Dear colleague,

Rescaling velocities at every step removes the kinetic term from the heat capacity you infer from energy fluctuations. Take $N=$ 500 classical rigid N₂ molecules at $T=$ 300 K in a periodic box with zero total momentum, leaving $N_f=5N-3=$ 2497 momenta. Write $a=N_f/2$ and $k$ for Boltzmann's constant.

**Dimensions.** A linear change of momenta absorbs mass and moment of inertia, making the kinetic energy $K$ a sum of squares with shell volume proportional to $K^{a-1}dK$. Canonically, therefore, $P(K)\propto K^{a-1}e^{-K/kT}$, independently of the potential energy $U$. With $T_{\rm inst}=K/(ak)$, the ratio $x=T_{\rm inst}/T$ has a one-parameter density,

$$p(x)=\frac{a^a x^{a-1}e^{-ax}}{\Gamma(a)}.$$

Its moments $\langle x^m\rangle=\Gamma(a+m)/[a^m\Gamma(a)]$ give

$$\langle K\rangle=\frac{N_fkT}{2},\qquad \frac{\operatorname{var}T_{\rm inst}}{T^2}=\frac{2}{N_f}.$$

Your standard deviation is 8.49 K.

**Small and large systems.** For $a>1$ the peak lies at $x=1-1/a$. It reaches zero at $N_f=2$, a single molecule, where $p=e^{-x}$ and the spread equals the mean. For large $a$, set $z=(x-1)\sqrt a$ and expand the logarithm:

$$\ln p=\text{const}-\frac{z^2}{2}+\frac{z^3-3z}{3\sqrt a}+O(1/a).$$

The Gaussian core crosses over to skewed tails where the cubic term reaches unity, at $|z|=(9a)^{1/6}=$ 4.73, or 40.2 K from your mean.

**Rescaling.** Multiplying velocities by $\lambda=\sqrt{T_0/T_{\rm inst}}$ leaves $P(K)=\delta(K-akT_0)$ after each step. For smooth $U$, a short step $\Delta t$ changes $K$ by $-\dot U\Delta t$, so

$$\lambda=1-\xi\Delta t+O(\Delta t^2),\qquad \xi=-\frac{\dot U}{2K}.$$

As $\Delta t\to0$, each momentum feels a friction of rate $\xi$. Since $\xi$ is homogeneous of degree $-1$ in the momenta, the phase-space divergence is $-(N_f-1)\xi$. A density $f$ then obeys $d\ln f/dt=(N_f-1)\xi$, with stationary solution

$$f\propto\delta(K-akT_0)\,e^{-U/kT_c},\qquad T_c=\frac{N_fT_0}{N_f-1}=T_0\left(1+\frac1{N_f}+\dots\right).$$

Assume ergodicity and choose $T_0=$ 299.88 K, so that $T_c=T$. Configurations are then canonical at $T$, and the fluctuation heat capacity changes as

$$\frac{\operatorname{var}(K+U)}{kT^2}:\quad \frac{N_fk}{2}+C_U\;\longrightarrow\;C_U,\qquad C_U=\frac{\operatorname{var}U}{kT^2}.$$

You lose 1248.5 $k$, or 20.8 J/(mol K).

**What survives.** Model the interaction as a spherical square well, the limit of smooth, weakly anisotropic wells that let rotation and translation exchange energy. Take the steep, spherical limit after $\Delta t\to0$ and after the long-time average. Assume core radius $r_1=$ 0.35 nm, outer radius $r_2=$ 0.5 nm, depth $\varepsilon/k=$ 100 K and, in volume $V$, density $n=(N-1)/V=$ 2.5 × 10²⁵ m⁻³. The dimensionless groups entering $C_U$ are

$$y=\frac{\varepsilon}{kT},\qquad \phi=\frac{2\pi}{3}n\,(r_2^3-r_1^3).$$

To first order in density, each pair contributes its Mayer integral divided by $V$ to the logarithm of the configuration integral $Z$. Thus $\ln Z=N\phi(e^y-1)$ plus temperature-independent terms, and $C_U=ky^2\partial_y^2\ln Z$. The ratio of surviving to removed heat capacity is

$$R=\frac{C_U}{ak}=\frac Na\,\phi\,y^2e^y.$$

It vanishes linearly with density. At high temperature $R=(N/a)\phi y^2(1+y+\dots)$. The model has $\phi=$ 0.00430. At your temperature it gives $C_U=$ 0.333 $k$ and $R=$ 2.67 × 10⁻⁴: rescaling leaves less than a thousandth of the model's canonical heat capacity.

Temperature varies along the horizontal axis of the plot, which compares $R$ with its high-temperature forms at fixed $N=$ 500, $\phi=$ 0.00430 and $\varepsilon/k=$ 100 K. The ratio approaches a $T^{-2}$ decline on heating, and at your 300 K the two-term expansion is only 4.5% low. Cooling below $\varepsilon/k$ lifts $R$ well above both approximations, yet the surviving heat capacity remains a small fraction of the removed one throughout.

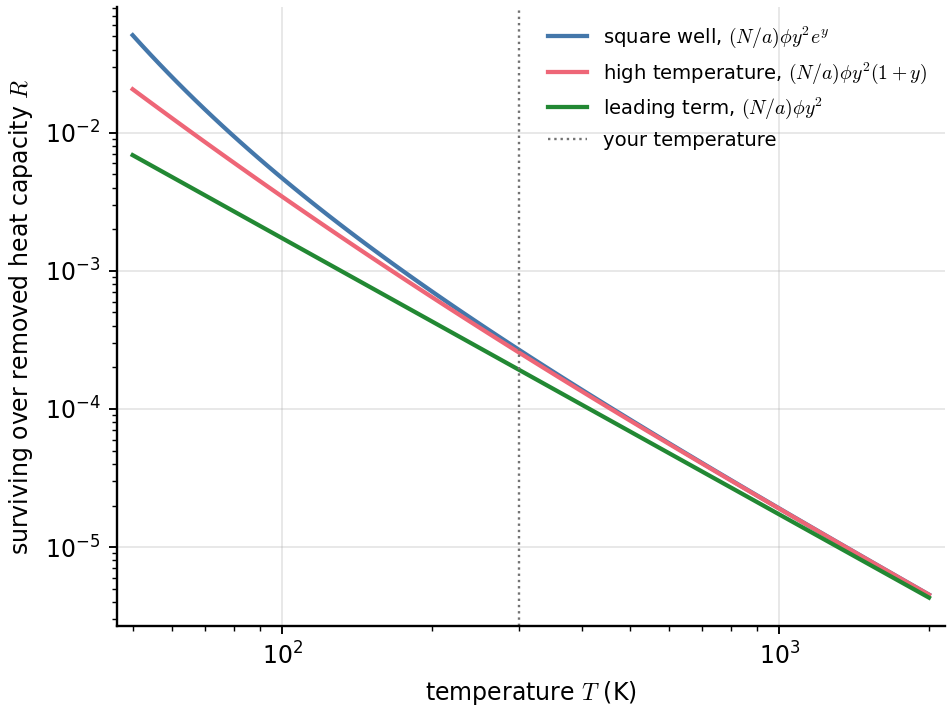

